# The freshly exposed atom in the two-step removal cycle

## Where the assumption enters

**Student:** For a kink on Si(111) in dilute NaOH, my notes give a steady hydroxyl coverage $k_1/(k_1+k_2)$ and a removal frequency $k_1k_2/(k_1+k_2)$. But the atom is gone after one cycle. What is the site that stays in a steady state?

**Lecturer:** The site is the moving kink. Take as the model a long row of silicon atoms along a step, and call the end atom the kink atom. When it leaves, the next atom in the row becomes the kink atom. Each atom is in one of two states, H-terminated or hydroxylated. An H-terminated kink atom becomes Si–OH with rate constant $k_1$, and a hydroxylated kink atom is removed with rate constant $k_2$.

Both steps are irreversible and memoryless. The temperature and the solution are held fixed, so $k_1$ and $k_2$ are constant probabilities per unit time. Atoms leave from the kink position and from no other, and kinks are neither created nor destroyed.

Let $\theta$ be the probability that the kink atom carries OH, and $\nu$ the mean number of removals per kink per unit time. Then

$$\nu=k_2\theta,\qquad \frac{d\theta}{dt}=k_1(1-\theta)-k_2\theta. \tag{1}$$

Set the derivative to zero and write $K=k_1+k_2$. The steady values and the mean cycle time are

$$\theta_0=\frac{k_1}{K},\qquad \nu_0=\frac{k_1k_2}{K},\qquad \tau_0=\frac1{\nu_0}=\frac1{k_1}+\frac1{k_2}. \tag{2}$$

**Student:** You used $k_2\theta$ twice. Once it counts atoms that leave, and once it counts kinks that change from OH to H. Those are the same event if the next atom is H-terminated, but your premises don't say that it is. That atom has been facing the solution while it waited.

**Lecturer:** That is the assumption, and the loss term in (1) is where it enters. To drop it, let $p$ be the fraction of removals that expose an atom already carrying OH. Suppose that such an atom keeps its OH and is removed with the same $k_2$. These removals leave the state of the kink unchanged, so the steady balance becomes $k_1(1-\theta)=(1-p)k_2\theta$, while $\nu=k_2\theta$ still holds. Hence

$$\theta=\frac{k_1}{k_1+(1-p)k_2},\qquad \frac1\nu=\frac{1-p}{k_1}+\frac1{k_2}. \tag{3}$$

A fraction $p$ of the atoms skips the first step, and (2) is the case $p=0$.

## The first correction

**Student:** But $p$ can't be a free constant. The longer the kink atom stays, the more time its neighbour has to react, so $p$ must depend on $k_1$ and $k_2$.

**Lecturer:** We can calculate it from one more rate constant. Let the neighbour, the atom directly behind the kink atom, be hydroxylated irreversibly with rate constant $q$, whatever the state of the kink atom. For now, let atoms farther back remain H-terminated until they reach the neighbour position.

Call $h$ the probability that the neighbour is H-terminated, and count hydroxylated atoms. They are made at the kink at the rate $k_1(1-\theta)$ and at the neighbour at the rate $qh$. Each removal takes one away, so in the steady state

$$k_1(1-\theta)+qh=k_2\theta. \tag{4}$$

This gives $\theta=(k_1+qh)/K$. Because $\nu=k_2\theta$, coverage and frequency change by the same relative amount:

$$\delta\equiv\frac{\theta}{\theta_0}-1=\frac{\nu}{\nu_0}-1=\frac{qh}{k_1}. \tag{5}$$

At $q=0$ we have $h=1$. To first order in $q$, therefore,

$$\theta\simeq\frac{k_1}{k_1+k_2}\left(1+\frac{q}{k_1}\right),\qquad \nu\simeq\frac{k_1k_2}{k_1+k_2}\left(1+\frac{q}{k_1}\right). \tag{6}$$

Since $h$ is a probability, (5) also gives $0\le\delta\le q/k_1$. Early hydroxylation speeds up the kink, and the first-order term is an upper bound on the gain.

**Student:** The relative correction has no $k_2$ in it. That looks wrong, because slow removal gives the neighbour more time.

**Lecturer:** It gives the neighbour more time, and it lengthens the cycle with which the saving is compared. Each hydroxylation of a neighbour leads to one exposure of an OH atom, so $p\nu=qh$, and to first order $p\simeq q\tau_0$. By (3), the mean cycle is shortened by $p/k_1\simeq q\tau_0/k_1$. Divide by $\tau_0$ to get the relative change, and $k_2$ cancels.

**Student:** Then I'll make $k_2$ smaller than $q$. Your first-order coverage is $(k_1+q)/(k_1+k_2)$, which now exceeds one, however small $q/k_1$ is.

**Lecturer:** In that case $q\tau_0>q/k_2>1$, so the estimate $p\simeq q\tau_0$ exceeds one as well. A small $q/k_1$ does not justify setting $h=1$. To find the condition that does, we need $h$ at finite $q$.

## Solving for the pair

**Lecturer:** Let $P_{ab}$ be the probability of a state of the pair. The first index belongs to the kink atom and the second to the neighbour, with 0 for H and 1 for OH. Hydroxylation of the kink atom takes $00\to10$ and $01\to11$ with rate constant $k_1$. Hydroxylation of the neighbour takes $00\to01$ and $10\to11$ with rate constant $q$. Removal shifts the neighbour into the kink position and brings up an H-terminated atom behind it, so it takes $10\to00$ and $11\to10$ with rate constant $k_2$.

**Student:** Then equating outflow and inflow for each state gives

$$\begin{aligned}
(k_1+q)P_{00}&=k_2P_{10},\\
(k_2+q)P_{10}&=k_1P_{00}+k_2P_{11},\\
k_1P_{01}&=qP_{00},\\
k_2P_{11}&=qP_{10}+k_1P_{01}.
\end{aligned}$$

The sum of the four is an identity, so I can omit the second and use normalisation in its place.

**Lecturer:** Write $P_{00}=k_2/Z$, with $Z$ the normalising factor. The first, third and fourth equations give in turn

$$P_{10}=\frac{k_1+q}{Z},\qquad P_{01}=\frac{qk_2}{k_1Z},\qquad P_{11}=\frac{q(K+q)}{k_2Z}.$$

The probabilities add up to one when

$$Z=(K+q)\left(1+\frac{q}{k_2}\right)+\frac{qk_2}{k_1}=K\left(1+q\tau_0+\frac{q^2}{k_2K}\right).$$

The neighbour is H-terminated with probability $h=P_{00}+P_{10}=(K+q)/Z$. Inserting this in (5) gives

$$\delta=\frac{q}{k_1}\,\frac{1+q/K}{1+q\tau_0+q^2/(k_2K)}. \tag{7}$$

Removals occur from the states 10 and 11 with the same rate constant, and those from 11 expose an OH atom. The fraction you asked about is thus

$$p=\frac{P_{11}}{P_{10}+P_{11}}=\frac{q(K+q)}{q(K+q)+k_2(k_1+q)}. \tag{8}$$

It is less than one, so the coverage in (3) is less than one too. As $q\to\infty$ at fixed $k_1$ and $k_2$, both $p$ and $\theta$ tend to one, and $\nu$ tends to $k_2$.

**Student:** And which quantity has to be small for (6)?

**Lecturer:** Expand (7) one order further, using $1/K=\tau_0\theta_0(1-\theta_0)$:

$$\delta=\frac{q}{k_1}\left[1-q\tau_0\left(1-\theta_0+\theta_0^2\right)\right]+O(q^3). \tag{9}$$

The factor $1-\theta_0+\theta_0^2$ lies between $3/4$ and 1. The ratio of the second-order term to the first is therefore between $\tfrac34q\tau_0$ and $q\tau_0$ in magnitude. The condition is $q\tau_0\ll1$: the neighbour must be unlikely to react during one whole cycle.

## The size in dilute NaOH

**Student:** You said the solution is dilute. If hydroxide drives the hydroxylation, I can make $q$ as small as I like by adding water, and the correction should disappear.

**Lecturer:** Test that on a model kink. Assume that both hydroxylations are first order in the hydroxide concentration $c$, so that $k_1=\kappa_1c$ and $q=\kappa_qc$, and that $k_2$ is independent of $c$. Take the assumed values $\kappa_1$ = 0.05 m³ mol⁻¹ s⁻¹, $\kappa_q$ = 0.005 m³ mol⁻¹ s⁻¹ and $k_2$ = 10 s⁻¹. The numbers that follow belong to this model and are not measured properties of silicon.

At $c$ = 100 mol m⁻³, where 1 mol m⁻³ is 1 mmol per litre, we get $k_1$ = 5 s⁻¹ and $q$ = 0.500 s⁻¹. The uncorrected cycle lasts 0.300 s, so $q\tau_0$ = 0.150. The first-order correction is 10 %. Equation (9) lowers it to 8.83 %, and the full expression (7) gives 8.97 %. By (8), 12.4 % of the atoms arrive at the kink already hydroxylated.

Now dilute the solution, and use (2), (5) and (7):

| $c$ (mol m⁻³) | $\theta_0$ | $\theta$ | $\nu_0$ (s⁻¹) | $\nu$ (s⁻¹) | $\delta$ (%) |
|---|---|---|---|---|---|
| 100 | 0.333 | 0.363 | 3.33 | 3.63 | 8.97 |
| 10 | 0.0476 | 0.0519 | 0.476 | 0.519 | 9.09 |
| 1 | 0.00498 | 0.00543 | 0.0498 | 0.0543 | 9.09 |

**Student:** The coverage and the frequency fall, but the three values of $\delta$ differ by less than 2 percent of their size. Why doesn't the smaller $q$ help?

**Lecturer:** Because dilution also lengthens the wait. The ratio $r=q/k_1=\kappa_q/\kappa_1$ is independent of $c$, and $q\tau_0=r(1+k_1/k_2)$ tends to $r$ as $c\to0$. The terms $q/K$ and $q^2/(k_2K)$ in (7) vanish in that limit, which leaves

$$\delta\to\frac{r}{1+r},\qquad \frac{\nu}{c}\to\kappa_1\,\frac{1+2r}{1+r}. \tag{10}$$

For the model kink the limiting correction is 9.09 %. If you took the initial slope of $\nu$ against $c$ to be $\kappa_1$, as (2) suggests, you would overestimate $\kappa_1$ by that amount.

**Student:** And my case of slow removal?

**Lecturer:** Return to $c$ = 100 mol m⁻³ and assume instead $k_2$ = 0.1 s⁻¹. Then $q\tau_0$ = 5.10, and (6) gives the impossible coverage 1.08. Equation (7) gives $\delta$ = 1.67 %, which raises the coverage from 0.980 to 0.997. The correction is now smaller than before. The first step takes up the fraction $1-\theta_0$ of the uncorrected cycle, here 1.96 %, and skipping it cannot save more time than that.

The concentration $c$ is varied in the plot, which shows $\delta$ from (7) for the model kink with $k_2$ = 10 s⁻¹ and with $k_2$ = 0.1 s⁻¹, at fixed $\kappa_1$ and $\kappa_q$. On dilution both curves level off at 9.09 %, so the correction neither disappears nor reaches the first-order value of 10 %. It falls well below this plateau only when $k_1$ exceeds $k_2$ and removal takes up most of the cycle, which happens at a much lower concentration for slow removal.

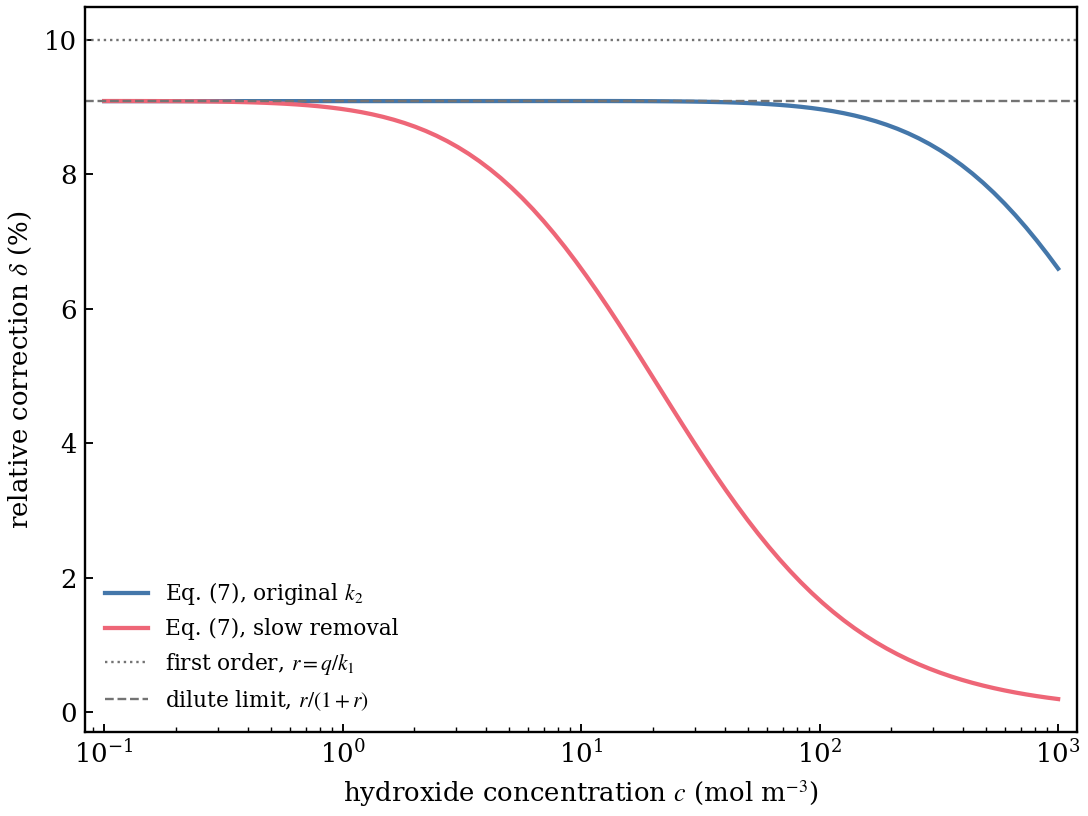

## Can a new rate constant absorb it?

**Student:** I have another objection. Define $k_1'=k_1/(1-p)$. Then (3) reads $\theta=k_1'/(k_1'+k_2)$ and $\nu=k_1'k_2/(k_1'+k_2)$, which is the old result with a renamed constant. What has changed?

**Lecturer:** At one concentration, the steady $\theta$ and $\nu$ cannot distinguish the two descriptions. The intervals between removals can. After a removal, the new kink atom needs one step with probability $p$ and two successive steps with probability $1-p$. The duration of two successive steps is distributed as the convolution of two exponentials. For $k_1\ne k_2$, the probability density of the interval $t$ is therefore

$$w(t)=p\,k_2e^{-k_2t}+(1-p)\,\frac{k_1k_2}{k_2-k_1}\left(e^{-k_1t}-e^{-k_2t}\right). \tag{11}$$

Its mean is the $1/\nu$ of (3), and it starts at $w(0)=pk_2$. Your renamed cycle has the density (11) with $p$ set to zero and $k_1$ replaced by $k_1'$. It has the same mean, but it starts at zero.

For the first row of the table, $k_1'$ = 5.70 s⁻¹. Integrate each density from zero to 0.01 s. With early hydroxylation, 1.38 % of the intervals are shorter than this, against 0.271 % in the renamed cycle. These short intervals are 5.1 times as frequent at the same coverage and the same removal frequency.

## More than one reactive neighbour

**Student:** You still assume that the atom behind the neighbour is H-terminated. Haven't you just moved the assumption back by one position?

**Lecturer:** Yes, and the counting in (4) lets us move it back by any finite number $n$ of positions. Let the $j$th atom behind the kink atom be hydroxylated with rate constant $q_j$, and let $h_j$ be the probability that it is H-terminated. Atoms beyond position $n$ remain H-terminated. Each removal still takes away one hydroxylated atom, so $k_1(1-\theta)+\sum_jq_jh_j=k_2\theta$, and

$$\delta=\frac1{k_1}\sum_{j=1}^{n}q_jh_j\le\frac1{k_1}\sum_{j=1}^{n}q_j. \tag{12}$$

When all the $q_j$ tend to zero at fixed $k_1$, $k_2$ and $n$, every $h_j$ tends to one. The right-hand side is then the first correction, which is (6) with $q$ replaced by the sum of the $q_j$.

**Student:** So it isn't enough that each waiting atom reacts much more slowly than the kink atom. Their rate constants add.

**Lecturer:** They do, and it is the sum that must be compared with $k_1$. For a persistent kink with irreversible, memoryless steps and with removal confined to the kink position, (12) gives a sufficient condition. If $\sum_jq_j\le\varepsilon k_1$ for a chosen tolerance $\varepsilon$, the steady coverage and the removal frequency exceed $k_1/(k_1+k_2)$ and $k_1k_2/(k_1+k_2)$ by at most the fraction $\varepsilon$, whatever the value of $k_2$.